# Salt diffusivity of a binary plating electrolyte

## Statement

A binary salt dissociates completely into $\nu_+$ cations of charge number $z_+>0$ and $\nu_-$ anions of charge number $z_-<0$, with

$$z_+\nu_+ + z_-\nu_- = 0 .$$

In a dilute, isothermal and electroneutral solution with constant ionic diffusivities $D_+$ and $D_-$, carried by a flow with $\nabla\cdot\mathbf v=0$ and free of homogeneous reactions, the salt concentration $c$ obeys

$$\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c = D\,\nabla^2 c,\qquad D=\frac{(z_+-z_-)\,D_+D_-}{z_+D_+-z_-D_-}. \tag{1}$$

The electric potential is absent from this equation, even when current flows. The ionic fluxes relative to the solvent are

$$\mathbf J_\pm=-\nu_\pm D\,\nabla c+\frac{t_\pm}{z_\pm F}\,\mathbf i,\qquad t_+=\frac{z_+D_+}{z_+D_+-z_-D_-},\qquad t_-=1-t_+ , \tag{2}$$

where $\mathbf i$ is the current density and $t_\pm$ are the transference numbers.

With $\nu=\nu_++\nu_-$, the diffusivity can also be written as

$$\frac{\nu}{D}=\frac{\nu_+}{D_+}+\frac{\nu_-}{D_-}. \tag{3}$$

To see this, use $\nu_+:\nu_-=(-z_-):z_+$ in (3) and clear the fractions. Since $1/D$ is a mean of $1/D_+$ and $1/D_-$ with positive weights, $D$ lies between the two ionic diffusivities, or equals both if they are equal. For a symmetric salt, $z_+=-z_-$, the formula reduces to $D=2D_+D_-/(D_++D_-)$.

The diffusivity ratio $D_-/D_+$ is varied here for a symmetric salt, $z_+=-z_-$, and the salt diffusivity is plotted in units of $D_+$. The curve for $D$ stays between the lines of the two ions and meets both where their diffusivities are equal. Beyond that point it rises ever more slowly, as the slower cation holds back the salt.

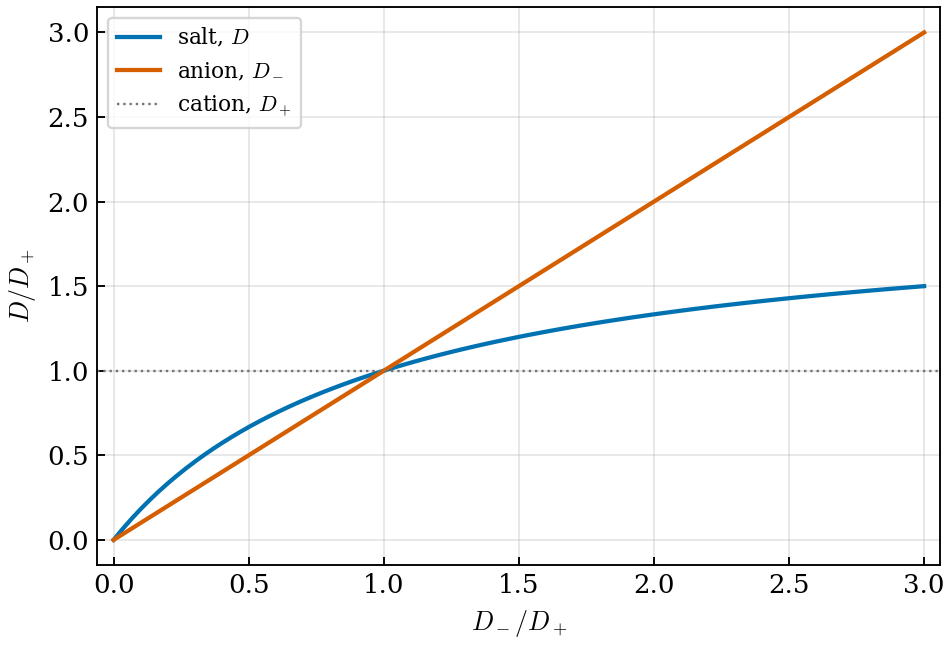

**Conventions.** Concentrations are in moles per volume, and electroneutrality gives $c_+=\nu_+c$ and $c_-=\nu_-c$. The solvent velocity is $\mathbf v$, the total flux of ion $i$ is $\mathbf N_i=c_i\mathbf v+\mathbf J_i$, and $\mathbf i=F(z_+\mathbf J_++z_-\mathbf J_-)$. The convective terms carry no net charge. The potential is $\phi$, the temperature $T$, the gas constant $R$ and the Faraday constant $F$. The concentration is positive wherever its logarithm appears.

## Copper sulfate without acid

The model solution contains $\mathrm{Cu^{2+}}$ and $\mathrm{SO_4^{2-}}$ as its sole ions, so $z_+=2$, $z_-=-2$ and $\nu_+=\nu_-=1$. Ion pairs, protons and hydroxide are excluded by premise. The ionic diffusivities are assumed to be $D_+=$ 7 × 10⁻¹⁰ m²/s and $D_-=$ 1.1 × 10⁻⁹ m²/s. All numbers below belong to this model.

| Quantity | Value |
|---|---|
| salt diffusivity $D$ | 8.56 × 10⁻¹⁰ m²/s |
| cation transference number $t_+$ | 0.389 |
| anion transference number $t_-$ | 0.611 |

**Decay of a concentration ripple.** In a uniform flow of speed $v$ along $x$, equation (1) has the solution

$$c=c_0+A\,e^{-Dk^2t}\cos[k(x-vt)],\qquad |A|<c_0 .$$

The flow displaces the ripple, and diffusion reduces its amplitude with the time constant $\tau=1/(Dk^2)=\lambda^2/(4\pi^2D)$, where $\lambda=2\pi/k$. For a wavelength of 0.1 mm the model gives $\tau=$ 0.296 s. Both ions decay with this one time constant, although their own diffusivities differ.

**Limiting current through a stagnant film.** Let $x$ point from a planar cathode into the solution. Copper deposition is taken as the sole electrode reaction, and the film is steady, one-dimensional and free of flow. Its assumed thickness is $\delta=$ 0.05 mm, and the salt concentration at its outer edge is $c_b=$ 10 mol/m³. Sulfate does not react, so $J_-=0$ throughout the film. Equation (2) for the anion then gives

$$i=\frac{z_-\nu_-FD}{t_-}\frac{dc}{dx}=-\frac{z_+\nu_+FD}{1-t_+}\frac{dc}{dx}.$$

The minus sign means that positive current flows toward the cathode. The profile is linear, and its greatest slope for a nonnegative surface concentration is $c_b/\delta$. Hence

$$i_{\lim}=\frac{z_+\nu_+FDc_b}{(1-t_+)\delta}
=z_+\nu_+F\left(1-\frac{z_+}{z_-}\right)\frac{D_+c_b}{\delta}, \tag{4}$$

where $i_{\lim}$ denotes the magnitude, reached as the surface concentration tends to zero. The second form follows by inserting $D$ and $t_+$, and the anion diffusivity cancels. For the 2:2 salt the factor in brackets is 2: migration contributes as much to the cation flux as diffusion does. The model value is $i_{\lim}=$ 54.0 A/m².

**Diffusion potential.** At zero current the potential difference between a concentrated and a dilute region follows from equation (8) below:

$$\phi_{\text{conc}}-\phi_{\text{dil}}=-\frac{RT}{F}\,\frac{D_+-D_-}{z_+D_+-z_-D_-}\,\ln\frac{c_{\text{conc}}}{c_{\text{dil}}}.$$

At 298 K and a concentration ratio of 2 the model gives 1.98 mV. The concentrated side is positive because the assumed anion diffusivity exceeds that of the cation.

## First derivation: elimination of the potential

**Starting equations.** The dilute Nernst–Planck fluxes, with the Einstein relation between mobility and diffusivity, are

$$\mathbf N_i=-D_i\nabla c_i-\frac{z_iFD_i}{RT}\,c_i\nabla\phi+c_i\mathbf v . \tag{5}$$

Without homogeneous reactions each ion is conserved:

$$\frac{\partial c_i}{\partial t}+\nabla\cdot\mathbf N_i=0 .$$

Insert $c_i=\nu_ic$, divide by $\nu_i$ and use $\nabla\cdot\mathbf v=0$. With constant $D_i$ and $T$, the two balances become

$$\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c=D_+\nabla^2c+\frac{z_+D_+F}{RT}\nabla\cdot(c\nabla\phi), \tag{6a}$$

$$\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c=D_-\nabla^2c+\frac{z_-D_-F}{RT}\nabla\cdot(c\nabla\phi). \tag{6b}$$

These are two equations for one concentration and one potential.

**Elimination.** Multiply (6a) by $-z_-D_-$ and (6b) by $z_+D_+$, then add. The coefficient of the migration term is

$$-z_-D_-\,z_+D_++z_+D_+\,z_-D_-=0 .$$

The remaining terms give

$$(z_+D_+-z_-D_-)\left(\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c\right)=(z_+-z_-)D_+D_-\nabla^2c .$$

Because $z_-<0$, the factor on the left is positive. Division by it yields equation (1).

**The equation for the potential.** Subtracting (6b) from (6a) gives the second independent combination:

$$(D_+-D_-)\nabla^2c+\frac{F}{RT}(z_+D_+-z_-D_-)\nabla\cdot(c\nabla\phi)=0. \tag{7}$$

This is charge conservation, $\nabla\cdot\mathbf i=0$. To verify it, form the current from (5) and use $z_-\nu_-=-z_+\nu_+$:

$$\frac{\mathbf i}{F}=-z_+\nu_+\left[(D_+-D_-)\nabla c+(z_+D_+-z_-D_-)\frac{Fc}{RT}\nabla\phi\right]. \tag{8}$$

The divergence of (8) vanishes by (7). The potential is thus coupled to the salt concentration, while the bulk equation for the concentration closes without it. Electrode conditions can still couple the two.

**The ionic fluxes.** Solve (8) for the potential gradient:

$$\frac{Fc}{RT}\nabla\phi=-\frac{(D_+-D_-)\nabla c+\mathbf i/(z_+\nu_+F)}{z_+D_+-z_-D_-}.$$

Substitution into the cation flux relative to the solvent gives

$$\mathbf J_+=-\nu_+\left[D_+-t_+(D_+-D_-)\right]\nabla c+\frac{t_+}{z_+F}\mathbf i .$$

The square bracket equals

$$t_-D_++t_+D_-=\frac{-z_-D_-D_++z_+D_+D_-}{z_+D_+-z_-D_-}=D .$$

This is the cation law in (2). The anion law follows from $z_-\mathbf J_-=\mathbf i/F-z_+\mathbf J_+$, which gives

$$\mathbf J_-=\frac{z_+\nu_+}{z_-}D\nabla c+\frac{1-t_+}{z_-F}\mathbf i=-\nu_-D\nabla c+\frac{t_-}{z_-F}\mathbf i .$$

## Second derivation: least dissipation

This route starts from the free energy of the ions and their drag against the solvent. It uses neither the Nernst–Planck flux law nor an equation for the potential.

**Free energy.** For ideal dilute ions the chemical potentials are

$$\mu_i=\mu_i^\circ+RT\ln\frac{c_i}{c^\circ},$$

with constant $\mu_i^\circ$ and reference concentration $c^\circ$. Consider a region $V$ that moves with the solvent. Since $\nabla\cdot\mathbf v=0$, the free energy $A$ of the ions in it changes at the rate

$$\frac{dA}{dt}=\int_V\sum_i\mu_i\left(\frac{\partial c_i}{\partial t}+\mathbf v\cdot\nabla c_i\right)dV=-\int_V\sum_i\mu_i\nabla\cdot\mathbf J_i\,dV .$$

Integration by parts gives

$$\frac{dA}{dt}=RT\int_V\sum_i\mathbf J_i\cdot\nabla\ln c_i\,dV-\oint_{\partial V}\sum_i\mu_i\mathbf J_i\cdot\mathbf n\,dS .$$

**Drag.** Ion $i$ moves relative to the solvent with mean velocity $\mathbf J_i/c_i$. By the Einstein relation, its drag coefficient per mole is $RT/D_i$. The power dissipated per volume is therefore

$$\sum_i\frac{RT}{D_i}\,\frac{|\mathbf J_i|^2}{c_i}.$$

**Variational principle.** Onsager's principle of least dissipation applies to this isothermal system with linear drag. At given concentrations, the actual fluxes minimize half the dissipated power plus $dA/dt$ minus the power supplied by the electric field. Compare fluxes that share the same current density everywhere and the same normal components on $\partial V$. The electrical power density depends on the fluxes through $\mathbf i$ alone, so it is the same for all competitors. The surface integral is also the same. What remains to be minimized is

$$\mathcal R=RT\int_V\sum_i\left[\frac{|\mathbf J_i|^2}{2D_ic_i}+\mathbf J_i\cdot\nabla\ln c_i\right]dV . \tag{9}$$

**Variation.** Equal current density requires $z_+\delta\mathbf J_++z_-\delta\mathbf J_-=0$. Together with $z_+\nu_++z_-\nu_-=0$, this means

$$\delta\mathbf J_+=\nu_+\mathbf w,\qquad \delta\mathbf J_-=\nu_-\mathbf w ,$$

with one free vector field $\mathbf w$ whose normal component vanishes on $\partial V$. A variation thus moves whole, neutral formula units. The change of (9) is

$$\Delta\mathcal R=RT\int_V\mathbf w\cdot\sum_i\nu_i\left[\frac{\mathbf J_i}{D_ic_i}+\nabla\ln c_i\right]dV+\frac{RT}{2}\int_V|\mathbf w|^2\sum_i\frac{\nu_i^2}{D_ic_i}\,dV .$$

The second integral is positive for nonzero $\mathbf w$. The fluxes are therefore minimizing precisely when the sum in the first integral vanishes. With $c_i=\nu_ic$ this condition is

$$\frac{\mathbf J_+}{D_+}+\frac{\mathbf J_-}{D_-}=-\nu\nabla c . \tag{10}$$

It states that the drag on a formula unit balances its thermodynamic driving force.

**Solution for the fluxes.** Any pair of fluxes with current density $\mathbf i$ can be written as

$$\mathbf J_\pm=\nu_\pm\mathbf S+\frac{t_\pm}{z_\pm F}\mathbf i,\qquad t_++t_-=1 .$$

The vector $\mathbf S$ carries salt without charge. Choose the division of the current so that its contribution to (10) cancels:

$$\frac{t_+}{z_+D_+}+\frac{t_-}{z_-D_-}=0 .$$

Together with $t_++t_-=1$, this yields

$$t_+=\frac{z_+D_+}{z_+D_+-z_-D_-},\qquad t_-=\frac{-z_-D_-}{z_+D_+-z_-D_-}.$$

Equation (10) then reduces to

$$\left(\frac{\nu_+}{D_+}+\frac{\nu_-}{D_-}\right)\mathbf S=-\nu\nabla c .$$

Hence $\mathbf S=-D\nabla c$ with $D$ given by (3), which is the diffusivity in (1). The fluxes are those of (2).

**Conservation.** Multiply each ion balance by $z_i$ and add. Electroneutrality removes the time derivative and the convective term, leaving $\nabla\cdot\mathbf i=0$. The cation balance becomes

$$\nu_+\left(\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c\right)=-\nabla\cdot\mathbf J_+=\nu_+D\nabla^2c-\frac{t_+}{z_+F}\nabla\cdot\mathbf i=\nu_+D\nabla^2c .$$

Division by $\nu_+$ gives equation (1) again.

## What each route assumes

**Both routes** assume two fully dissociated ions, electroneutrality, uniform temperature, constant ionic diffusivities, a divergence-free solvent velocity and no homogeneous reactions. Both treat the ions as ideal solutes that exert drag on the solvent but not on each other. Neither assumes zero current, a steady state or a small concentration variation.

**The elimination route** takes the Nernst–Planck law as its premise. Diffusion, migration and the Einstein relation enter already combined in one flux equation. Electroneutrality turns two ion concentrations into one salt concentration, and a linear combination then removes the potential. The constant diffusivities allow the multipliers $-z_-D_-$ and $z_+D_+$ to pass through the divergence.

**The dissipation route** takes three separate premises: the ideal free energy, linear drag with the Einstein coefficient, and Onsager's variational principle. The prescribed current density restricts the variations to neutral formula units. The electric field drops out before any flux law has been found.

The variational condition also recovers the form of the Nernst–Planck law. Define

$$\mathbf X_i=RT\left(\frac{\mathbf J_i}{D_ic_i}+\nabla\ln c_i\right).$$

The condition $\nu_+\mathbf X_++\nu_-\mathbf X_-=0$ implies $\mathbf X_+/z_+=\mathbf X_-/z_-$. Both ions therefore feel a force proportional to their charge, $\mathbf X_i=z_iF\mathbf G$, with one common vector $\mathbf G$. Setting $\mathbf G=-\nabla\phi$ reproduces (5). The first route starts with this vector and eliminates it; the second obtains it as a consequence of the prescribed current density.

The constancy of the diffusivities enters the second route in the last step, the divergence of the flux. If $D_+$ and $D_-$ vary in space while the other premises remain, the fluxes (2) still hold at each point, and conservation gives

$$\frac{\partial c}{\partial t}+\mathbf v\cdot\nabla c=\nabla\cdot(D\nabla c)-\frac{\mathbf i\cdot\nabla t_+}{z_+\nu_+F}.$$

The current then acts on the salt balance wherever the transference number varies along it. For constant diffusivities $\nabla t_+=0$, and equation (1) returns.